\section*{How the Wigner function of an electron in a double quantum dot responds to change}

\subsection*{State and conventions}

An electron delocalised over a silicon double quantum dot is modelled by a one-dimensional envelope function along the line joining the dots. Spin, valley and transverse motion are taken to be in a fixed state that factors out. The dots lie at $x=\pm d/2$ with $d>0$, and each contributes one normalised Gaussian orbital:
\begin{equation}
\phi(x)=(2\pi\sigma^2)^{-1/4}e^{-x^2/4\sigma^2},\qquad
\phi_R(x)=\phi(x-d/2),\qquad \phi_L(x)=\phi(x+d/2).
\end{equation}
Here $\sigma$ is the standard deviation of the position density $\phi^2$. Adding the exponents gives $\phi_R\phi_L=S\phi^2$, so the overlap of the orbitals is
\begin{equation}
\langle L|R\rangle=S=e^{-r^2/8},\qquad r=\frac{d}{\sigma},\qquad 0<S<1 .
\end{equation}

To cover superposition and mixture with one formula, let the electron be correlated with a charge detector, in a joint state proportional to $|R\rangle|D_R\rangle+|L\rangle|D_L\rangle$. The detector states are normalised, and their overlap defines the coherence $\gamma=\langle D_L|D_R\rangle=\eta e^{i\theta}$, with $0\le\eta\le1$. Tracing out the detector leaves
\begin{equation}\label{eq:rho}
\rho=N\Big(|R\rangle\langle R|+|L\rangle\langle L|+\gamma|R\rangle\langle L|+\gamma^*|L\rangle\langle R|\Big),\qquad
N=\frac{1}{2(1+\eta S\cos\theta)},
\end{equation}
where $N$ follows from $\mathrm{Tr}\,\rho=1$. For $\eta=1$ this is the pure superposition $\sqrt{N}\,(e^{i\theta}\phi_R+\phi_L)$. For $\eta=0$ it is the equal mixture of the two orbitals.

The Wigner function is defined by
\begin{equation}\label{eq:def}
W(x,p)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}\big\langle x+\tfrac y2\big|\rho\big|x-\tfrac y2\big\rangle\,e^{-ipy/\hbar}\,dy .
\end{equation}
Its integral over $p$ is the position density, and its integral over $x$ is the momentum density. If $W$ is negative somewhere, it cannot be read as a probability density on phase space.

\subsection*{The Wigner function}

For a single orbital at the origin, the product $\phi(x+y/2)\,\phi(x-y/2)$ equals $(2\pi\sigma^2)^{-1/2}\exp(-x^2/2\sigma^2-y^2/8\sigma^2)$. The Gaussian integral over $y$ gives
\begin{equation}
W_0(x,p)=\frac{1}{\pi\hbar}\exp\!\Big(-\frac{x^2}{2\sigma^2}-\frac{p^2}{2\sigma_p^2}\Big),\qquad \sigma_p=\frac{\hbar}{2\sigma}.
\end{equation}
The first two terms of \eqref{eq:rho} therefore give copies of $W_0$ centred on the dots.

\textbf{Predict.} Where in phase space do the other two terms lie, and in which variable do they oscillate?

\textbf{Reasoning.} The term $|R\rangle\langle L|$ is largest when $x+y/2$ lies in the right dot and $x-y/2$ in the left one, that is, at $x=0$ and $y=d$. It should sit midway between the dots. A displacement by $d$ in $y$ becomes, after the Fourier transform, an oscillation in $p$.

\textbf{Calculation.} Write
\begin{equation}
\phi_R\big(x+\tfrac y2\big)\,\phi_L\big(x-\tfrac y2\big)=\phi\big(x+\tfrac{y-d}{2}\big)\,\phi\big(x-\tfrac{y-d}{2}\big).
\end{equation}
With $y-d$ as integration variable in \eqref{eq:def}, this term contributes $N\gamma e^{-ipd/\hbar}W_0(x,p)$. The last term contributes the complex conjugate, so
\begin{equation}\label{eq:W}
W=N\Big[W_0\big(x-\tfrac d2,p\big)+W_0\big(x+\tfrac d2,p\big)+2\eta\,W_0(x,p)\cos\Big(\frac{pd}{\hbar}-\theta\Big)\Big].
\end{equation}
The even superposition has $\eta=1$, $\theta=0$ and $N=1/[2(1+e^{-d^2/8\sigma^2})]$. The mixture has $\eta=0$ and $N=1/2$: its Wigner function is the sum of two positive Gaussians and has no fringes.

\subsection*{Three quantities to watch}

The first quantity is the fringe period, defined as the period of the cosine in $p$:
\begin{equation}\label{eq:period}
\Lambda=\frac{2\pi\hbar}{d}.
\end{equation}
The second is the width $\sigma_p$ of the envelope under which the fringes lie. Both appear in the momentum density, obtained by integrating \eqref{eq:W} over $x$:
\begin{equation}\label{eq:np}
n(p)=2N\,g(p)\Big[1+\eta\cos\Big(\frac{pd}{\hbar}-\theta\Big)\Big],\qquad
g(p)=\frac{e^{-p^2/2\sigma_p^2}}{\sqrt{2\pi}\,\sigma_p}.
\end{equation}

The third quantity measures negativity. Expanding the squares $(x\mp d/2)^2$ in \eqref{eq:W} gives
\begin{equation}\label{eq:fact}
W=2N\,W_0(x,p)\Big[S\cosh\frac{xd}{2\sigma^2}+\eta\cos\Big(\frac{pd}{\hbar}-\theta\Big)\Big].
\end{equation}
The prefactor is positive. The smallest value of the bracket is $S-\eta$, reached at $x=0$ wherever the cosine equals $-1$. Hence $W$ takes negative values if and only if
\begin{equation}\label{eq:crit}
\eta>S .
\end{equation}
For $0\le\theta\le\pi$, a trough of the cosine nearest to $p=0$ lies at $p_t=\hbar(\theta-\pi)/d$. Define the trough depth by the value of $W$ at this point:
\begin{equation}\label{eq:D}
D=-\pi\hbar\,W(0,p_t)=\frac{\eta-S}{1+\eta S\cos\theta}\,\exp\!\Big[-\frac{2(\pi-\theta)^2}{r^2}\Big].
\end{equation}
A positive $D$ means a negative Wigner function there.

The reference state is the even superposition with the assumed model parameters $\sigma=$ 10 nm and $d=$ 50 nm; all numbers below belong to this model. It has $S=$ 0.0439, $\Lambda/\hbar=$ 0.126 nm$^{-1}$, $\sigma_p/\hbar=$ 0.0500 nm$^{-1}$ and $D=$ 0.416. Each of the following changes starts from this state.

\subsection*{Change 1: the dots move apart}

\textbf{Predict.} The separation grows to 60 nm, an increase of 20\%, at fixed $\sigma$. Do the fringes become finer or coarser? Does the smaller overlap make the trough shallower?

\textbf{Reasoning.} The period varies as $1/d$, so the fringes become finer, while the envelope stays as it was. The first trough moves towards $p=0$, where the envelope is higher. The fringe term in \eqref{eq:W} carries no factor $S$; in \eqref{eq:fact} the overlap measures the positive tails of the two peaks, which partly fill the trough. Both effects should deepen it.

\textbf{Calculation.} For the even superposition, $(1-S)/(1+S)=\tanh(r^2/16)$, and \eqref{eq:D} becomes
\begin{equation}\label{eq:Dr}
D=\tanh\!\Big(\frac{r^2}{16}\Big)\,e^{-2\pi^2/r^2}.
\end{equation}
Its logarithmic derivative is
\begin{equation}\label{eq:kappa}
\kappa=\frac{d\ln D}{d\ln r}=\frac{r^2}{4\sinh(r^2/8)}+\frac{4\pi^2}{r^2}>0 .
\end{equation}
The first term comes from the overlap and the second from the motion of the trough. In the reference state they are 0.550 and 1.58, so $\kappa=$ 2.13, and the first-order estimate is a rise of 43\%. The full expression \eqref{eq:Dr} gives $D=$ 0.565, a rise of 35.9\%. The period falls by 16.7\%, and the overlap drops to 0.0111.

As $r\to\infty$, equation \eqref{eq:Dr} gives $D\to1$. Separating the dots therefore does not turn the superposition into the mixture: the fringes become finer and keep a finite amplitude.

\subsection*{Change 2: the orbitals widen}

\textbf{Predict.} The width grows to 12 nm, an increase of 20\%, at fixed $d$. Which of $\Lambda$, $\sigma_p$ and $D$ change, and in which direction?

\textbf{Reasoning.} The period \eqref{eq:period} does not contain $\sigma$, so the troughs of the cosine stay in place. A wider orbital has a narrower momentum distribution, which lowers the envelope at the first trough. The tails of the peaks at the midpoint also grow. Both effects should make the trough shallower.

\textbf{Calculation.} The envelope width $\sigma_p=\hbar/2\sigma$ falls by 16.7\%, and the overlap rises to 0.114. Since $D$ depends on $\sigma$ through $r=d/\sigma$, its logarithmic derivative with respect to $\sigma$ is $-\kappa$. The first-order estimate is a fall of 43\%. Equation \eqref{eq:Dr} gives $D=$ 0.255, a fall of 38.7\%.

If $d$ and $\sigma$ grow by the same factor, $r$ is unchanged, and so is $D$. By \eqref{eq:W}, the whole pattern is then stretched along $x$ and compressed along $p$ by that factor.

\subsection*{Change 3: the relative phase turns}

\textbf{Predict.} The state is prepared with $\theta=\pi/2$ and $\eta=1$. Which way do the fringes move? Does the mean momentum move by the same amount?

\textbf{Reasoning.} The phase of the wave function now increases from left to right, which corresponds to positive momentum. The crest at $p=0$ should move to positive $p$, and the trough on its negative side should approach the centre of the envelope and deepen. The envelope itself stays fixed. The phase varies in the region where the orbitals overlap, so the mean momentum should be positive but carry a factor $S$.

\textbf{Calculation.} By \eqref{eq:W} the fringes shift by $\hbar\theta/d$, a quarter of a period. For the mean momentum, start from the Gaussian integral $\int g(p)\cos(pd/\hbar)\,dp=S$ and differentiate it once and twice with respect to $d$:
\begin{equation}\label{eq:mom}
\int p\,g\sin\frac{pd}{\hbar}\,dp=\frac{\hbar d}{4\sigma^2}\,S,\qquad
\int p^2g\cos\frac{pd}{\hbar}\,dp=\sigma_p^2\Big(1-\frac{r^2}{4}\Big)S .
\end{equation}
Expanding the cosine in \eqref{eq:np} and dropping the odd integrands, which integrate to zero, gives
\begin{equation}
\langle p\rangle=\frac{\hbar d}{4\sigma^2}\,\frac{\eta S\sin\theta}{1+\eta S\cos\theta}.
\end{equation}
In units of $\hbar$, the fringes move by 0.0314 nm$^{-1}$ and the mean momentum by 0.00549 nm$^{-1}$, which is 17.5\% of the fringe shift. Equation \eqref{eq:D} gives $D=$ 0.785, a rise of 88.7\%.

Turning the phase on to $\theta=\pi$ produces the odd superposition. Its trough lies at the origin, with $D=1$ for every $r$, and its mean momentum is zero again.

\subsection*{Change 4: a detector partly resolves the dots}

\textbf{Predict.} The detector states become partly distinguishable, so that $\eta=1/2$ with $\theta=0$. What happens to the trough? Does the mean square momentum rise or fall?

\textbf{Reasoning.} The period and the envelope do not contain $\eta$. The fringe term is halved relative to the peaks, so with $S$ well below $\eta$ the depth should be about halved. In the reference state the central crest favours small momenta and the first troughs remove weight from the flanks of the envelope. Weaker fringes return weight to the flanks, so $\langle p^2\rangle$ should rise.

\textbf{Calculation.} At $\theta=0$, equation \eqref{eq:D} gives
\begin{equation}
\frac{\partial D}{\partial\eta}=\frac{1+S^2}{(1+\eta S)^2}\,e^{-2\pi^2/r^2}>0 .
\end{equation}
At $\eta=1/2$ the depth is 0.203, a fall of 51.3\%. The second integral in \eqref{eq:mom}, inserted in \eqref{eq:np}, yields
\begin{equation}
\langle p^2\rangle=\sigma_p^2\Big[1-\frac{r^2}{4}\,\frac{\eta S}{1+\eta S}\Big].
\end{equation}
The bracket goes from 0.737 to 0.866. For a constant effective mass, the kinetic energy along $x$ therefore rises by 17.5\%. In the mixture the bracket equals 1.

By \eqref{eq:crit}, the negativity ends when $\eta$ has fallen to 0.0439. For $0<\eta\le S$ the momentum density still has fringes although $W$ is nowhere negative.

\subsection*{Change 5: the temperature rises}

Remove the detector and restrict the electron to the two orthonormal states $|\pm\rangle=(|R\rangle\pm|L\rangle)/\sqrt{2(1\pm S)}$. Take them to be energy eigenstates, with the even one lower by an assumed splitting $\Delta=$ 0.05 meV, so that $\Delta/k_B=$ 0.580 K. In thermal equilibrium their populations are
\begin{equation}
P_\pm=\frac{1\pm t}{2},\qquad t=\tanh\frac{\Delta}{2k_BT},
\end{equation}
and the reference state is the limit $T\to0$.

\textbf{Predict.} The temperature rises to 0.5 K. How does $D$ respond? On further heating, does the negativity survive at every finite temperature?

\textbf{Reasoning.} The odd state has troughs where the even state has crests. Populating it cancels part of the fringe term, so heating should act like the detector, with a coherence close to the population difference $t$. Since $t$ tends to zero while the threshold $S$ stays fixed, the negativity should end at a finite temperature.

\textbf{Calculation.} Expanding $\rho=P_+|+\rangle\langle+|+P_-|-\rangle\langle-|$ in $|R\rangle$ and $|L\rangle$ gives the form \eqref{eq:rho}. The coherence is real and equals the ratio of the off-diagonal to the diagonal coefficient:
\begin{equation}\label{eq:gT}
\gamma=\frac{P_+/(1+S)-P_-/(1-S)}{P_+/(1+S)+P_-/(1-S)}=\frac{t-S}{1-tS}
=\tanh\Big(\frac{\Delta}{2k_BT}-\mathrm{artanh}\,S\Big).
\end{equation}
At 0.5 K, $t=$ 0.523 and $\gamma=$ 0.490. Equation \eqref{eq:D} with $\eta=\gamma$ and $\theta=0$ gives $D=$ 0.198, a fall of 52.3\%.

The coherence \eqref{eq:gT} decreases monotonically with $T$ and reaches the threshold $\gamma=S$ at
\begin{equation}
T^*=\frac{\Delta}{4k_B\,\mathrm{artanh}\,S},
\end{equation}
which is 3.30 K in this two-level model. At $2T^*$ the coherence vanishes and the state is the equal mixture of the two orbitals. Above $2T^*$ it is negative, so the fringes return with $\theta=\pi$. Their strength $\eta=|\gamma|$ stays below $S$, which it approaches as $T\to\infty$, so by \eqref{eq:crit} the negativity does not return.

\subsection*{The responses compared}

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $\Lambda/\hbar$ (nm$^{-1}$) & $\sigma_p/\hbar$ (nm$^{-1}$) & $D$ & Change in $D$ (\%)\\
\hline
Reference & 0.126 & 0.0500 & 0.416 & 0\\
$d=$ 60 nm & 0.105 & 0.0500 & 0.565 & 35.9\\
$\sigma=$ 12 nm & 0.126 & 0.0417 & 0.255 & -38.7\\
$\theta=\pi/2$ & 0.126 & 0.0500 & 0.785 & 88.7\\
$\eta=1/2$ & 0.126 & 0.0500 & 0.203 & -51.3\\
$T=$ 0.5 K & 0.126 & 0.0500 & 0.198 & -52.3\\
\hline
\end{tabular}
\end{center}

The separation sets the period of the fringes, the orbital width sets their envelope, the phase sets their position, and the detector or the temperature sets their strength $\eta$. They make the Wigner function negative when that strength exceeds the overlap $e^{-d^2/8\sigma^2}$.

The responses to the first four changes can be compared along the line $x=0$, where the figure shows $\pi\hbar W$ from \eqref{eq:fact} for the reference state ($d=$ 50 nm, $\sigma=$ 10 nm, $\theta=0$, $\eta=1$) and with one parameter changed at a time. The trough at negative $p$ moves inwards and deepens for $d=$ 60 nm and for $\theta=\pi/2$, and it becomes shallower for $\sigma=$ 12 nm and for $\eta=1/2$. The marked lines cross on the reference curve at the trough $p_t$ of the cosine, where $D=$ 0.416 is read off; because the envelope rises towards $p=0$, the minimum of $W$ itself lies slightly further in and is somewhat deeper.

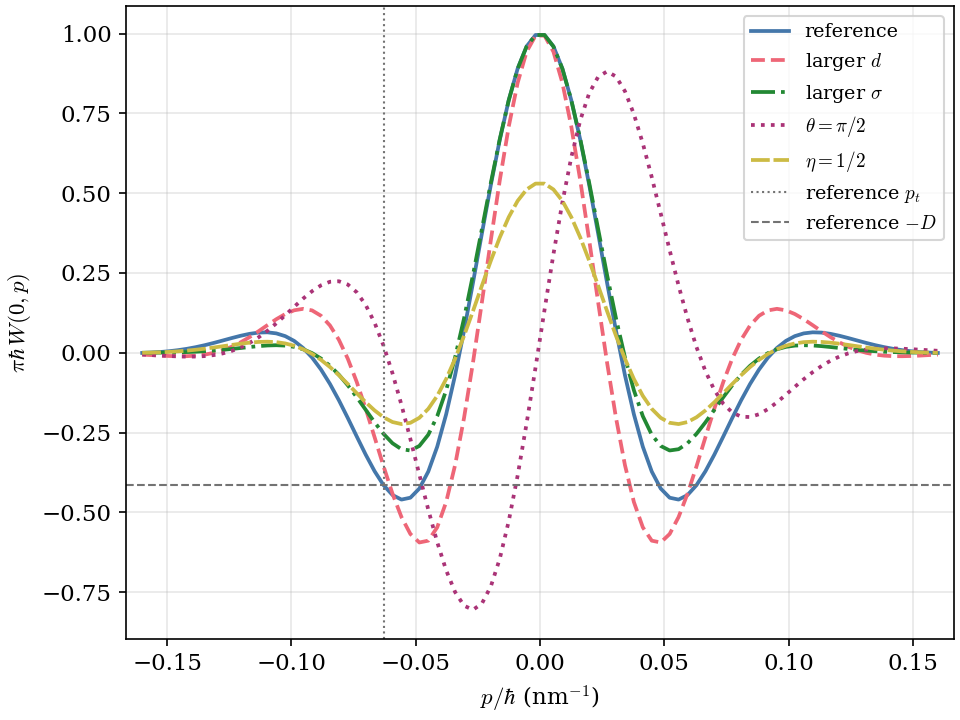

